\section*{Elastic-deflection averaging and its cutoff}

\subsection*{Premises and dimensional analysis}

A polishing pad is modelled as a linear elastic half-space with a frictionless surface. Its contact modulus is $E^*=E/(1-\nu^2)$, with Young's modulus $E$ and Poisson ratio $\nu$. A uniform pressure $q$ acts on a disc of radius $a$, and $u(r)$ is the inward surface displacement at distance $r$ from its centre. Linearity in $q$ and dimensional analysis give
\begin{equation}
u(r)=\frac{qa}{E^*}\,f\!\left(\frac ra\right).
\end{equation}
The effective density is defined by using $u$ as a weight inside a cutoff radius $R$:
\begin{equation}
\rho_{\rm eff}(\mathbf x)=\frac{1}{A(R)}\int_{|\mathbf s|<R}u(|\mathbf s|)\,\rho(\mathbf x+\mathbf s)\,d^2s,\qquad
A(R)=\int_0^R u(r)\,2\pi r\,dr .
\end{equation}
The factor $q/E^*$ cancels. Pressure and modulus set the displacement, while the averaging depends on lengths alone.

\subsection*{Near and far from the load}

A point force $P$ produces $u=P/(\pi E^*r)$ (Boussinesq). In polar coordinates about the observation point, the area element cancels $1/r$, so the disc integral becomes an integral of chord lengths over angle:
\begin{equation}
f(x)=\frac4\pi\int_0^{\pi/2}\!\sqrt{1-x^2\sin^2\theta}\,d\theta\quad(x\le1),
\end{equation}
\begin{equation}
f(x)=\frac{4}{\pi x}\int_0^{\pi/2}\!\frac{\cos^2\phi\,d\phi}{\sqrt{1-\sin^2\phi/x^2}}\quad(x>1).
\end{equation}
The second form follows from the chord integral by setting $\sin\theta=\sin\phi/x$. Hence $u(0)=2qa/E^*$ and $u(a)=4qa/(\pi E^*)$, a centre-to-edge ratio of $\pi/2$. Expanding the square roots gives
\begin{equation}
u\simeq\frac{2qa}{E^*}\left(1-\frac{r^2}{4a^2}\right)\ (r\ll a),\qquad
u\simeq\frac{qa^2}{E^*r}\left(1+\frac{a^2}{8r^2}\right)\ (r\gg a).
\end{equation}
The leading forms cross at $r=a/2$.

\subsection*{Why a cutoff is needed}

$A(R)$ is a double integral of $q/(\pi E^*|\mathbf r-\mathbf s|)$ over discs of radii $R$ and $a$. It is symmetric in the two radii. For $R\ge a$, integrating first over the larger disc gives
\begin{equation}
A(R)=\int_0^a \frac{qR}{E^*}\,f\!\left(\frac sR\right)2\pi s\,ds
\simeq\frac{2\pi qa^2R}{E^*}\left(1-\frac{a^2}{8R^2}\right)\quad(R\gg a).
\end{equation}
Exchanging $a$ and $R$ gives the small-cutoff regime,
\begin{equation}
A(R)\simeq\frac{2\pi qaR^2}{E^*}\left(1-\frac{R^2}{8a^2}\right)\quad(R\ll a).
\end{equation}
The leading forms cross at $R=a$, where $A=16qa^3/(3E^*)$. Beyond the crossover the area integral grows linearly with $R$ and has no finite limit. The central weight $u(0)/A(R)$ falls as $1/(\pi aR)$, so a normalised density is defined once $R$ is stated.

\subsection*{Repeated dies}

Let the dies repeat with pitch $p$, and take the density $\rho=\rho_0+\rho_1\cos kx$ with $k=2\pi/p$. Circular averaging turns the cosine into $J_0(kr)\cos kx$, so the amplitude $\rho_1$ is multiplied by a transfer factor $H$. For $a\to0$ at fixed $R$ and $k$, the weight $u(r)\,r$ is constant and
\begin{equation}
H_0(y)=\frac1y\int_0^yJ_0(t)\,dt,\qquad y=kR .
\end{equation}
The power series and the large-argument form of $J_0$ give
\begin{equation}
H_0\simeq1-\frac{y^2}{12}\ (y\ll1),\qquad
H_0\simeq\frac1y\left[1+\sqrt{\frac{2}{\pi y}}\,\sin\!\left(y-\frac\pi4\right)\right]\ (y\gg1).
\end{equation}
The leading forms cross at $y=1$, or $R=p/(2\pi)$. Well above this, doubling the cutoff halves the leading contrast.

The full transfer factor $H_0$ is compared with its leading forms, 1 and $1/y$, as functions of $y=kR$ in the limit $a\to0$. At the crossover $y=1$ the full factor is still 0.920. At larger $y$ it falls while swinging about $1/y$, first above it and then below.

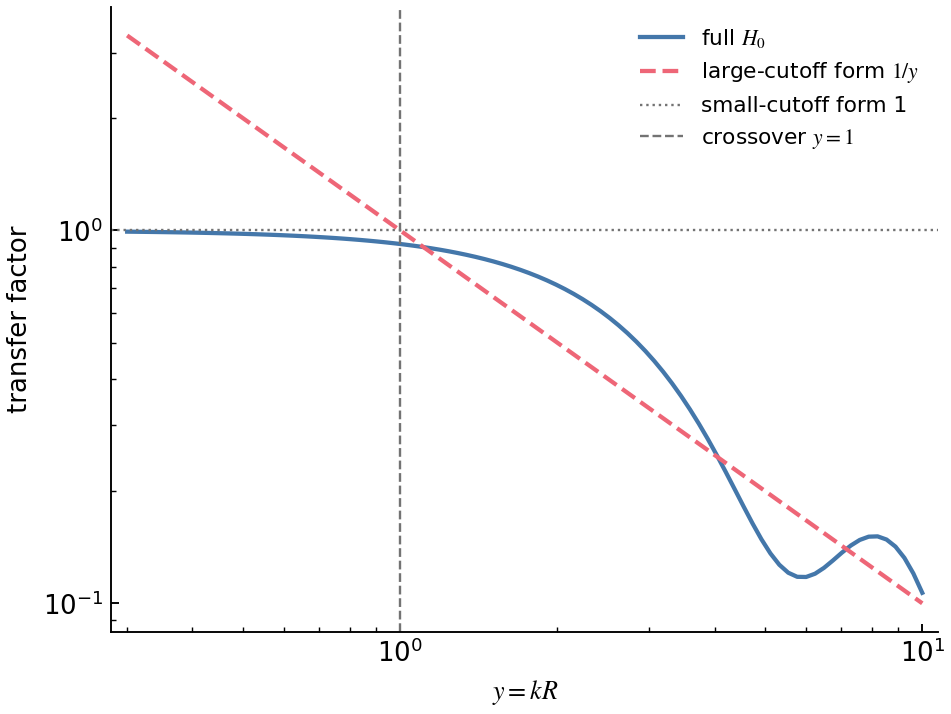

A finite load radius adds the Fourier factor of a uniform disc. For $R\to\infty$ at fixed $a$ and $k$,
\begin{equation}
kR\,H\to D(z)=\frac{2J_1(z)}{z},\qquad z=ka,
\end{equation}
with $D\simeq1-z^2/8$ for $z\ll1$. For $z\gg1$, writing $\psi=z-3\pi/4$,
\begin{equation}
D\simeq\sqrt{\frac8\pi}\,z^{-3/2}\left[\cos\psi-\frac{3}{8z}\sin\psi\right].
\end{equation}
The leading envelope equals 1 at $z=(8/\pi)^{1/3}$.

\subsection*{Numbers for a 300 mm wafer}

The model assumes $p=20$ mm, $a=1$ mm, $q=20$ kPa, $E^*=100$ MPa, $\rho_0=0.5$ and $\rho_1=0.2$. The displacement is 0.400 µm at the load centre and 0.255 µm at its edge. The contrast crossover lies at $R=3.18$ mm, and the load-size crossover at $a=4.35$ mm. The assumed load radius gives $D=0.988$.

The table uses the limit $a\to0$. It is evaluated at the wafer centre, where a density crest is placed. The last cutoff is the wafer radius.

\begin{center}
\begin{tabular}{ccccc}
$R$ (mm) & $kR$ & $H_0$ & $1/(kR)$ & $\rho_{\rm eff}$ at crest\\ \hline
5 & 1.57 & 0.813 & 0.637 & 0.663\\
20 & 6.28 & 0.121 & 0.159 & 0.524\\
50 & 15.7 & 0.0730 & 0.0637 & 0.515\\
150 & 47.1 & 0.0230 & 0.0212 & 0.505
\end{tabular}
\end{center}

The same layout and the same elastic kernel give a crest density that moves towards $\rho_0$ as the cutoff grows through these values. At distance $d$ from the wafer centre, the averaging disc stays on the wafer if $R\le R_w-d$, where $R_w$ is the wafer radius. A larger cutoff needs a stated density outside the wafer as well.